# Debye–Waller response of the valence triplet in a boron-arsenide-type model

## Question

A zinc-blende model crystal has arsenic on one sublattice and boron on the other. Its valence manifold at $\Gamma$ is a threefold degenerate level. How does the Debye–Waller matrix of this level respond when one condition is changed and all others are kept?

1. The boron isotope $^{11}$B is replaced by $^{10}$B.
2. The temperature rises from 300 K to 600 K.
3. The $\{200\}$ component of the arsenic potential is deepened from an assumed −4 eV to an assumed −4.5 eV.
4. The boron displacements along $x$ and $y$ become correlated, with an assumed covariance $\langle u_xu_y\rangle=c=$ 0.0005 Å$^2$.
5. Every atom receives the same additional isotropic variance, an assumed $w^2=$ 0.001 Å$^2$ per Cartesian direction.

Predict the sign first, then the size. The quantity asked for is the Debye–Waller part of the Allen–Heine–Cardona correction. The Fan part is a separate term and enters in change 5 alone.

The masses are 11.009 amu for $^{11}$B, 10.013 amu for $^{10}$B and 74.922 amu for arsenic. The lattice constant $a=$ 4.8 Å and the force constant $K=$ 16 eV/Å$^2$, the same for both kinds of atom, are assumed. The potential components are assumed too and are listed below. All energies obtained here are therefore properties of the model.

## The commutator form

**Premises.** The electrons are spinless and have $H=p^2/2m+V$. The potential is a sum of rigid ions: each term moves with its own atom and depends on no other atom's position. Let $R_{l\kappa a}$ be the coordinate $a$ of atom $\kappa$ in cell $l$, and define the $q=0$ perturbation

$$\partial_{\kappa a}V=\sum_l\frac{\partial V}{\partial R_{l\kappa a}} .$$

Moving all atoms together is the same as moving the potential against the electron coordinate. Hence

$$\sum_{\kappa'}\partial_{\kappa' b}V=-\frac{\partial V}{\partial r_b}=-\frac{i}{\hbar}[p_b,V].$$

The same argument applies to $\partial_{\kappa a}V$, which also depends on the differences between electron and atomic coordinates:

$$\sum_{\kappa'}\partial_{\kappa' b}\,\partial_{\kappa a}V=-\frac{i}{\hbar}[p_b,\partial_{\kappa a}V].$$

For rigid ions, derivatives with respect to two different atoms vanish. The left side therefore contains the same-atom second derivatives alone, and

$$D_{\kappa ab}\equiv\sum_l\frac{\partial^2V}{\partial R_{l\kappa a}\partial R_{l\kappa b}}=\frac{i}{\hbar}[\partial_{\kappa a}V,p_b].$$

With the thermal covariance $U_{\kappa ab}=\langle u_{\kappa a}u_{\kappa b}\rangle$, equal in all cells, the Debye–Waller matrix is

$$\boxed{\;\Delta_{nn'}=\frac12\sum_{\kappa ab}U_{\kappa ab}\,\frac{i}{\hbar}\langle n|[\partial_{\kappa a}V,p_b]|n'\rangle\;}$$

It holds for $n=n'$ and for $n\ne n'$. Evaluating it requires $p_b$ to act on the two states $n$ and $n'$, with no sum over other states.

**Recovering the sum over states.** Write $g_{\kappa a}=\partial_{\kappa a}V$ and $G_b=\sum_{\kappa'}\partial_{\kappa'b}V$. Since $p_b$ commutes with the kinetic energy, $[p_b,V]=[p_b,H]$, and

$$\langle m|G_b|n\rangle=-\frac{i}{\hbar}(E_n-E_m)\langle m|p_b|n\rangle .$$

Insert a complete set between the factors of the commutator. The term $m=n$ cancels. If $p_b$ does not connect $n$ to other states of the same energy, the diagonal element becomes

$$\langle n|D_{\kappa ab}|n\rangle=-\sum_{E_m\ne E_n}\frac{\langle n|g_{\kappa a}|m\rangle\langle m|G_b|n\rangle+\langle n|G_b|m\rangle\langle m|g_{\kappa a}|n\rangle}{E_n-E_m}.$$

This is the Allen–Heine form.

## The eight-wave model

Put arsenic at the origin and boron at $(a/4)(1,1,1)$, and let $g=2\pi/a$. The basis consists of the eight waves $e^{ig(s_xx+s_yy+s_zz)}$ with each $s_a=\pm1$. All operators are projected onto this basis. Momentum is diagonal in it, so the projection preserves the commutator form.

Let $Z_a$ multiply a wave by $s_a$, and let $X_a$ reverse $s_a$. Then $p_a=\hbar gZ_a$. With $Y_a=iX_aZ_a$, the three operators obey the Pauli relations $[Z_a,X_a]=2iY_a$ and $[Y_a,Z_a]=2iX_a$.

The potential of one sublattice has components $v_1,v_2,v_3$ on the vectors $\{200\},\{220\},\{222\}$:

$$V_\kappa=v_1(X_x+X_y+X_z)+v_2(X_xX_y+X_yX_z+X_zX_x)+v_3X_xX_yX_z .$$

For arsenic, $(v_1,v_2,v_3)=(a_1,a_2,a_3)$. For boron, the shift by a quarter of the cube diagonal gives $(-b_1,b_2,-b_3)$. The assumed components are:

| | $\{200\}$ (eV) | $\{220\}$ (eV) | $\{222\}$ (eV) |
|---|---:|---:|---:|
| arsenic, $a_j$ | −4 | −0.5 | 0.3 |
| boron, $b_j$ | −2 | −0.3 | 0.1 |

In each direction $\cos gx_a$ has $X_a=1$, and $\sin gx_a$ has $X_a=-1$. The eigenstates are products of such factors, classified by the number of sines. With $V_1=a_1-b_1$, $V_2=a_2+b_2$ and $V_3=a_3-b_3$, and with energies measured from the common kinetic energy, the levels are:

| Level | Sines | Degeneracy | Energy | Value (eV) |
|---|---:|---:|---|---:|
| $s$ | 0 | 1 | $3V_1+3V_2+V_3$ | −8.20 |
| $p$ | 1 | 3 | $V_1-V_2-V_3$ | −1.40 |
| $d$ | 2 | 3 | $-V_1-V_2+V_3$ | 3 |
| $f$ | 3 | 1 | $-3V_1+3V_2-V_3$ | 3.40 |

Four doubly occupied bands fill $s$ and $p$. The valence manifold is the $p$ triplet, with $p_x\propto\sin gx\cos gy\cos gz$ and its two partners. Momentum changes the number of sines by one, so it has no elements inside the triplet.

### Diagonal elements

The commutators give

$$\partial_{\kappa a}V=-ig[Z_a,V_\kappa],\qquad D_{\kappa aa}=-4g^2\,V_\kappa^{(a)},$$

where $V_\kappa^{(a)}$ keeps the terms of $V_\kappa$ that contain $X_a$. In $p_x$ the three values of $X_a$ are $-1,1,1$. Their sum is 1, their pair products add to $-1$, and their triple product is $-1$. A term with two factors $X$ is counted twice in the sum over $a$, and a term with three is counted three times. Thus

$$\sum_a\langle p_x|D_{\kappa aa}|p_x\rangle=-4g^2(v_1-2v_2-3v_3).$$

For isotropic variances $U_{\kappa ab}=U_\kappa\delta_{ab}$ the triplet shifts as a whole:

$$\Delta=C_{\rm As}U_{\rm As}+C_{\rm B}U_{\rm B},$$

$$C_{\rm As}=-2g^2(a_1-2a_2-3a_3),\qquad C_{\rm B}=2g^2(b_1+2b_2-3b_3).$$

The coefficients are $C_{\rm As}=$ 13.4 eV/Å$^2$ and $C_{\rm B}=$ −9.94 eV/Å$^2$. Arsenic motion raises the valence level through this term, and boron motion lowers it.

### Displacements

Each atom is an isotropic harmonic oscillator with the force constant $K$. Its variance per direction is

$$U_\kappa=\frac{\hbar}{2\sqrt{M_\kappa K}}\coth x_\kappa,\qquad x_\kappa=\frac{\hbar}{2k_BT}\sqrt{\frac{K}{M_\kappa}} .$$

At 300 K with $^{11}$B, $U_{\rm As}=$ 0.00179 Å$^2$ and $U_{\rm B}=$ 0.00269 Å$^2$. The two contributions to the shift are 23.9 meV and −26.7 meV, and their sum is −2.76 meV. This is the reference for the changes below.

## Change 1: lighter boron

**Reasoning.** The force constant is fixed, so a lighter atom has a larger quantum variance. Because $C_{\rm B}$ is negative, the Debye–Waller shift becomes more negative. Differentiating $U_{\rm B}$ at fixed $K$ and $T$ gives

$$\frac{d\ln U_{\rm B}}{d\ln M_{\rm B}}=-\frac12\left(1-\frac{2x_{\rm B}}{\sinh2x_{\rm B}}\right).$$

The bracket is positive. It tends to 1 at low temperature and to 0 at high temperature, where $U_{\rm B}\to k_BT/K$ no longer contains the mass. With the derivative taken at the $^{11}$B mass, the linear estimate of the change is −0.850 meV.

**Calculation.** Inserting the $^{10}$B mass into the full variance gives $U_{\rm B}=$ 0.00278 Å$^2$. The Debye–Waller shift changes by

$$C_{\rm B}\,[U_{\rm B}(^{10}{\rm B})-U_{\rm B}(^{11}{\rm B})],$$

which is −0.924 meV. The triplet stays degenerate, since the variance remains isotropic.

## Change 2: higher temperature

**Reasoning.** Both variances grow, and their coefficients have opposite signs. The growth rates decide the outcome:

$$\frac{dU_\kappa}{dT}=\frac{k_B}{K}\left(\frac{x_\kappa}{\sinh x_\kappa}\right)^2 .$$

The function $x/\sinh x$ falls as $x$ grows. Arsenic has the larger mass, hence the smaller $x$ and the faster growth. It also has the coefficient of larger magnitude. Both facts favour the positive contribution, so the Debye–Waller shift increases.

For the size, take the slopes at the midpoint, 450 K, and multiply by the temperature step. The estimate is 8.97 meV.

**Calculation.** At 600 K the variances are 0.00332 Å$^2$ for arsenic and 0.00382 Å$^2$ for boron. The change is

$$C_{\rm As}\,\delta U_{\rm As}+C_{\rm B}\,\delta U_{\rm B},$$

or 9.16 meV. The total shift goes from −2.76 meV to 6.41 meV and so changes sign.

At what temperature does the growing arsenic contribution overtake the boron contribution? The plot shows both contributions and their sum $\Delta$ against temperature, for $^{11}$B and the fixed force constant $K=$ 16 eV/Å$^2$. The arsenic part rises faster than the boron part falls, and the sum passes through zero at 378 K.

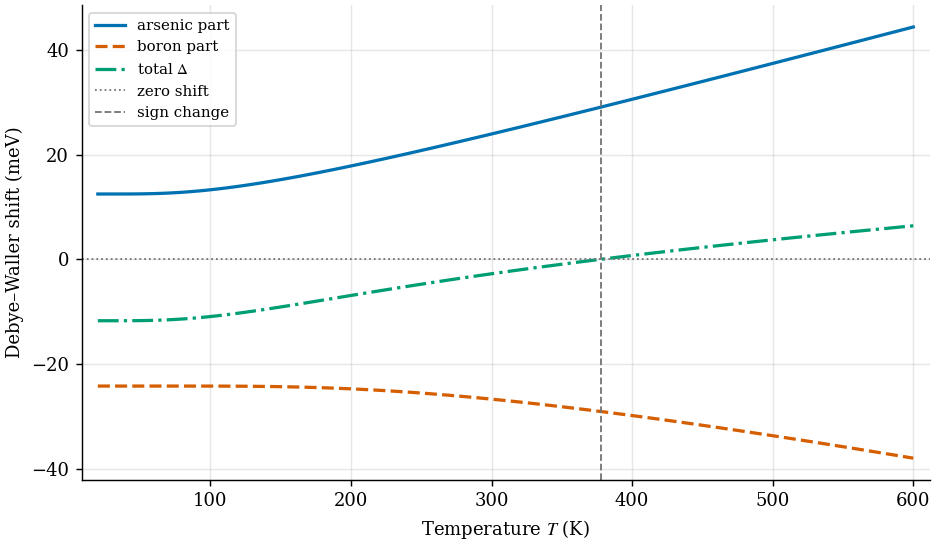

## Change 3: deeper arsenic potential

**Reasoning.** The level separation is $E_d-E_p=-2V_1+2V_3$. Deepening $a_1$ makes $V_1$ more negative and widens this separation. In the sum over states the denominators grow, which might suggest a weaker Debye–Waller term.

The commutator settles the question. The matrix element of $G_b$ carries the factor $E_n-E_m$, which cancels the denominator. What remains is an expectation value in $p_x$, and $p_x$ is fixed by its sine and cosine factors. The shift is therefore linear in $a_1$, with slope $-2g^2U_{\rm As}$. A negative change of $a_1$ makes the Debye–Waller shift more positive.

**Calculation.** The separation grows from 4.40 eV to 5.40 eV. The Debye–Waller shift changes by

$$\delta\Delta=-2g^2U_{\rm As}\,\delta a_1,$$

which is 3.07 meV. The variance is unchanged because $K$, $M_{\rm As}$ and $T$ are kept.

## Change 4: correlated boron displacements

**Reasoning.** The diagonal variances are unchanged, so the new contribution comes from $D_{{\rm B}xy}$. For two different directions the commutator replaces $X_xX_y$ by $Y_xY_y$:

$$D_{\kappa xy}=4g^2\,Y_xY_y\,(v_2+v_3X_z).$$

The operator $Y_a$ exchanges $\cos gx_a$ and $\sin gx_a$. It therefore turns $p_x$ into $p_y$ with a positive sign. Since $p_x$ and $p_y$ both have $X_z=1$, their matrix element for boron is $4g^2(b_2-b_3)$.

The covariance enters twice, as $U_{xy}$ and as $U_{yx}$, which cancels the factor $1/2$:

$$t=\Delta_{xy}=4g^2c\,(b_2-b_3).$$

The assumed components make $b_2-b_3$ negative. For positive $c$ the combination $(p_x+p_y)/\sqrt2$ goes down, and $(p_x-p_y)/\sqrt2$ goes up by the same amount. Their mean does not move.

**Calculation.** The element is $t=$ −1.37 meV, and the two combinations split by $2|t|=$ 2.74 meV. Reversing the sign of $c$ exchanges their order.

The remaining state $p_z$ has no first-order change. The same operator turns it into the $f$ state, where $X_z=-1$ applies. The element between these two bands is

$$\Delta_{fz}=4g^2c\,(b_2+b_3),$$

with the value −0.685 meV. Its second-order effect on $p_z$ is $\Delta_{fz}^2/(E_p-E_f)=$ −9.79 × 10⁻⁵ meV, less than a thousandth of $|t|$.

## Change 5: equal added variance on all atoms

**Reasoning.** When both sublattices receive the same $w^2$, the sum over $\kappa$ replaces $g_{\kappa a}$ by $G_a$. The sum over states then contains $|\langle m|G_a|n\rangle|^2$, which is proportional to $(E_n-E_m)^2$. One power cancels the denominator.

Momentum connects $p_x$ to $s$ along $x$, and to one $d$ state along each of $y$ and $z$. Each element has magnitude $\hbar g$. Therefore

$$\delta\Delta=w^2g^2\,[(E_s-E_p)+2(E_d-E_p)].$$

The lower state $s$ contributes negatively, and the two upper $d$ states contribute positively. The level table gives −6.80 eV for the first term and 8.80 eV for the second. The upper states prevail, and the Debye–Waller shift increases.

**Calculation.** The change is 3.43 meV. Adding the sublattice results gives the same value through $w^2(C_{\rm As}+C_{\rm B})$.

If the added variance comes from a common displacement of the whole crystal, the Fan part must be included. Second-order perturbation by that displacement gives

$$w^2\sum_{a,m}\frac{|\langle m|G_a|n\rangle|^2}{E_n-E_m}=-\delta\Delta .$$

The two parts cancel, as translation invariance requires. If the atoms instead move independently with the same variance, the Debye–Waller change is the same, but this expression for the Fan part no longer applies.

## Answers

| Change | Change in the Debye–Waller part for the valence triplet | Size (meV) |
|---|---|---:|
| $^{11}$B to $^{10}$B | common downward shift | −0.924 |
| 300 K to 600 K | common upward shift | 9.16 |
| deeper arsenic $\{200\}$ component | common upward shift | 3.07 |
| boron covariance $c>0$ | splitting, with $(p_x+p_y)/\sqrt2$ lowest | 2.74 |
| equal added variance $w^2$ | common upward shift | 3.43 |

The first three changes act through the diagonal elements: the isotope through $U_{\rm B}$, the temperature through both variances, and the potential through $C_{\rm As}$. The fourth acts through an off-diagonal element of the same commutator. The fifth shows how the energy differences of the sum over states combine into one expectation value.